Series resistance and the Y-function in fully depleted silicon-on-insulator transistors

Conventions. The transistor is n-channel, with channel width W and length L. Potentials are measured from the external source terminal. The front gate is at V_g, the back gate at a fixed V_b, and the drain terminal at V_d > 0. The drain current I is positive from drain to source. The resistances R_S and R_D lie between the terminals and the two channel ends, and R_SD = R_S + R_D. The transconductance is g_m = ∂I/∂V_g at fixed V_d and V_b.

Problem 1. Current of a fully depleted channel between two resistances

The electrons form a sheet at the front surface of the silicon film. The front surface potential is a constant plus the channel potential φ(x), and the whole channel is in strong inversion. Transport is by drift along the channel. Find I when both ends have series resistance.

Solution. The sheet couples to the front gate through C_ox per area. It couples to the back gate through the film and the buried oxide in series:

C_b = C_Si C_BOX/(C_Si + C_BOX).

The fixed charge of the depleted film adds a constant. Gauss's law then gives the electron charge per area, as a magnitude:

Q = C_ox (V_g − V_T − nφ), n = 1 + C_b/C_ox.

The threshold V_T contains the constants and the fixed back-gate voltage. The current is I = μWQ dφ/dx. Let the mobility μ be uniform along the channel. The channel ends are at φ₁ = I R_S and φ₂ = V_d − I R_D, so integration over L gives

I = μC_ox (W/L) [V_g − V_T − n(φ₁ + φ₂)/2] (φ₂ − φ₁).

The two combinations of end potentials are

(φ₁ + φ₂)/2 = V_d/2 + I(R_S − R_D)/2,
φ₂ − φ₁ = V_d − I R_SD.

For R_S = R_D the mean of the two end potentials is V_d/2, whatever the current. The overdrive can then be defined by terminal voltages:

V_ov = V_g − V_T − nV_d/2.

Let the mobility fall with this overdrive as μ = μ₀/(1 + θ₀V_ov), and define β = μ₀C_ox W/L. Then

I = βV_ov (V_d − I R_SD)/(1 + θ₀V_ov).

Equal source and drain resistances are a premise from here on. If they differ, a term −nI(R_S − R_D)/2 remains in the overdrive.

Problem 2. Where the series resistance goes

Solve the last equation for I, with R_SD independent of V_g.

Solution. Multiply by 1 + θ₀V_ov and collect the terms in I:

I (1 + θ₀V_ov + βR_SD V_ov) = βV_ov V_d.

Therefore

I = βV_ov V_d/(1 + θV_ov), θ = θ₀ + βR_SD.

The resistance has the same algebraic effect as a stronger mobility reduction. The current depends on θ₀ and R_SD through their combination θ alone. Gate sweeps of one transistor therefore give θ, but cannot divide it into its two parts.

Problem 3. The cancellation

Show that Y = I/√g_m contains neither R_SD nor θ₀.

Solution. Since V_d and V_b are fixed, ∂V_ov/∂V_g = 1. The quotient rule gives

g_m = βV_d [(1 + θV_ov) − θV_ov]/(1 + θV_ov)² = βV_d/(1 + θV_ov)².

The current carries one power of 1 + θV_ov in its denominator, and g_m carries two. The square root of g_m carries one, so the factor cancels:

Y = I/√g_m = √(βV_d) V_ov.

Plotted against V_g, Y is a straight line with slope S_Y = √(βV_d). It crosses zero at

V₀ = V_T + nV_d/2.

The slope gives β = S_Y²/V_d. The premises are those of Problem 1 together with a constant R_SD.

Problem 4. Recovering θ from the same sweep

Find θ without using a value of V_T. Then write β, θ and V₀ in terms of I and g_m at two gate voltages.

Solution. The reciprocal root of the transconductance is also linear in V_g:

1/√g_m = (1 + θV_ov)/√(βV_d).

Its slope is S_X = θ/√(βV_d), and multiplication by S_Y leaves

θ = S_X S_Y.

Now let the readings be (I₁, g₁) at V_g1 and (I₂, g₂) at V_g2, with ΔV = V_g2 − V_g1. Define q = √(g₁/g₂). Then

S_Y = (I₂/√g₂ − I₁/√g₁)/ΔV = (qI₂ − I₁)/(√g₁ ΔV),
S_X = (1/√g₂ − 1/√g₁)/ΔV = (q − 1)/(√g₁ ΔV).

Insertion gives

β = (qI₂ − I₁)²/(g₁V_d ΔV²),
θ = (q − 1)(qI₂ − I₁)/(g₁ΔV²).

The overdrive at the first bias is Y₁/S_Y, so

V₀ = V_g1 − I₁ΔV/(qI₂ − I₁).

Problem 5. Separating R_SD from mobility reduction

Several transistors have different channel lengths but the same θ₀ and the same R_SD. Extract both parameters.

Solution. The length changes β. Each transistor supplies one point (β, θ), and all points lie on

θ = θ₀ + R_SD β.

The slope is the series resistance and the intercept is θ₀. For readings with scatter, an unweighted least-squares line with means β_m and θ_m gives

R_SD = Σ(β_k − β_m)(θ_k − θ_m)/Σ(β_k − β_m)²,
θ₀ = θ_m − R_SD β_m.

No channel length appears in these formulas, so an unknown difference between drawn and electrical length does not enter.

The equality of θ₀ does matter. For two transistors a and b with unequal values,

(θ_a − θ_b)/(β_a − β_b) = R_SD + (θ₀a − θ₀b)/(β_a − β_b).

The last term would be read as resistance.

Problem 6. A series resistance that depends on the gate

Let the resistance be R₀ + λ/V_ov, again divided equally between source and drain, with constant R₀ and λ. What does the extraction return?

Solution. Put this resistance into the equation for I at the end of Problem 1. With a = 1 + βλ,

I = βV_ov V_d/[a + (θ₀ + βR₀)V_ov].

Differentiation gives

g_m = aβV_d/[a + (θ₀ + βR₀)V_ov]²,
Y = √(βV_d/a) V_ov.

The Y-line is still straight and still crosses zero at V₀, but its slope now contains λ. The procedure of Problem 4 returns the apparent parameters

β′ = β/a, θ′ = (θ₀ + βR₀)/a.

Because 1/a = 1 − λβ′, the second becomes

θ′ = θ₀ + (R₀ − λθ₀)β′.

The points (β′, θ′) again lie on a straight line. Its intercept is θ₀, but its slope is R₀ − λθ₀. A straight Y-line and a straight θ–β line therefore do not prove that the resistance is constant. If λ is known, R₀ is the slope plus λ times the intercept.

Problem 7. From end resistance to contact resistivity

A silicide contact of length L_c and width W lies on a source or drain layer of sheet resistance R_sh. The silicide is an equipotential, and the interface has contact resistivity ρ_c. Current enters the layer at the edge facing the channel, and none leaves at the far edge. Find the contact resistance R_c and invert it for ρ_c.

Solution. Let x run from the channel-side edge into the contact. Let J(x) be the current in the layer, and U(x) the layer potential relative to the silicide. Ohm's law and current conservation give

dU/dx = −R_sh J/W, dJ/dx = −WU/ρ_c.

Together they give d²U/dx² = U/L_T², with transfer length L_T = √(ρ_c/R_sh). The condition J(L_c) = 0 selects U proportional to cosh[(L_c − x)/L_T]. The ratio at the entrance is

R_c = U(0)/J(0) = (R_sh L_T/W) coth(L_c/L_T).

With u = L_c/L_T this becomes

u tanh u = R_sh L_c/(W R_c), ρ_c = R_sh (L_c/u)².

The left side of the first equation increases from zero without bound for u > 0, so each positive R_c gives one ρ_c.

Problem 8. Application to fully depleted silicon-on-insulator transistors

Three model transistors A, B and C differ in channel length. Each has W = 1 µm and V_d = 50 mV, and the temperature is 300 K. The gate voltages are V_g1 = 0.8 V and V_g2 = 1.0 V. The constructed readings are:

A: I₁ = 106.82 µA, I₂ = 127.78 µA; g₁ = 129.36 µA/V, g₂ = 84.95 µA/V.
B: I₁ = 67.92 µA, I₂ = 85.83 µA; g₁ = 104.60 µA/V, g₂ = 76.65 µA/V.
C: I₁ = 39.30 µA, I₂ = 51.80 µA; g₁ = 70.03 µA/V, g₂ = 55.85 µA/V.

Find R_SD, θ₀, the threshold of A and the contact resistivity. Use the premises of Problems 1 to 5 and 7.

Solution.

Step 1: one sweep per transistor. The two-bias formulas of Problem 4 give:

A: β = 10.0 mA/V², θ = 2.30 V⁻¹, V₀ = 0.380 V.
B: β = 5.00 mA/V², θ = 1.30 V⁻¹, V₀ = 0.380 V.
C: β = 2.50 mA/V², θ = 0.800 V⁻¹, V₀ = 0.380 V.

Step 2: the line through the three points. The least-squares formulas of Problem 5 give

R_SD = 200 Ω, θ₀ = 0.300 V⁻¹.

Multiplied by the width, the resistance is 200 Ω µm for source and drain together.

θ is plotted against β for the three transistors at V_d = 50 mV, together with the least-squares line for the fitted R_SD = 200 Ω and θ₀ = 0.300 V⁻¹. The points follow the line, whose slope is R_SD and whose intercept at β = 0 is θ₀.

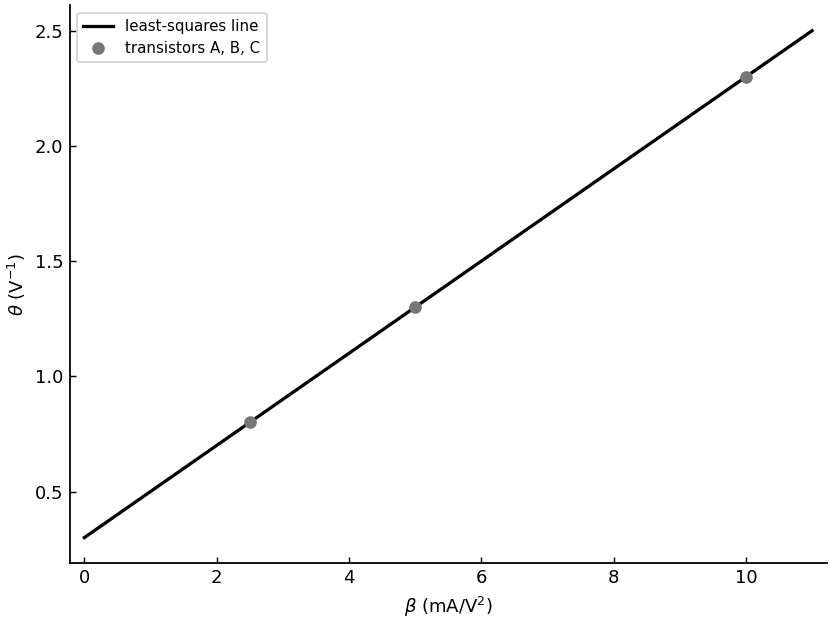

Step 3: what the cancellation removes. In transistor A at V_g2, the series resistance takes I₂R_SD/V_d = 51.1 % of the applied drain voltage. With the same β, θ₀ and V₀ but R_SD = 0, the current would be

βV_ov V_d/(1 + θ₀V_ov) = 261 µA

instead of the reading of 127.78 µA. By Problem 3, Y is the same in both cases.

Step 4: threshold. The silicon film is 7 nm thick and is assigned the bulk static dielectric constant 11.7 (compiled value at 300 K, Ioffe Institute). This gives C_Si = 1.48 µF/cm². The assumed oxide capacitances are C_ox = 2.5 µF/cm² and C_BOX = 0.15 µF/cm². Hence n = 1.054, and transistor A has

V_T = V₀ − nV_d/2 = 0.354 V

at the chosen back-gate voltage.

Step 5: contact resistivity. One side contributes R_SD/2. Of this, an assumed R_ext = 40 Ω lies between the contact edge and the channel. The contact resistance is therefore

R_c = R_SD/2 − R_ext = 60.0 Ω.

The contact is 60 nm long, and the assumed sheet resistance below it is 500 Ω per square. Problem 7 gives u = 0.772, a transfer length L_T = 77.8 nm, and

ρ_c = 3.02 × 10⁻⁸ Ω cm².

This value belongs to the model, because it rests on the assumed R_ext and R_sh.

Step 6: a gate-dependent part. Suppose instead that the resistance follows Problem 6, with an assumed λ = 20 Ω V. The readings and the fitted line are unchanged, but the slope now means R₀ − λθ₀. The constant part becomes

R₀ = 200 Ω + λθ₀ = 206 Ω.

The same data thus give two values for the constant part of the resistance, according to the premise about its gate dependence.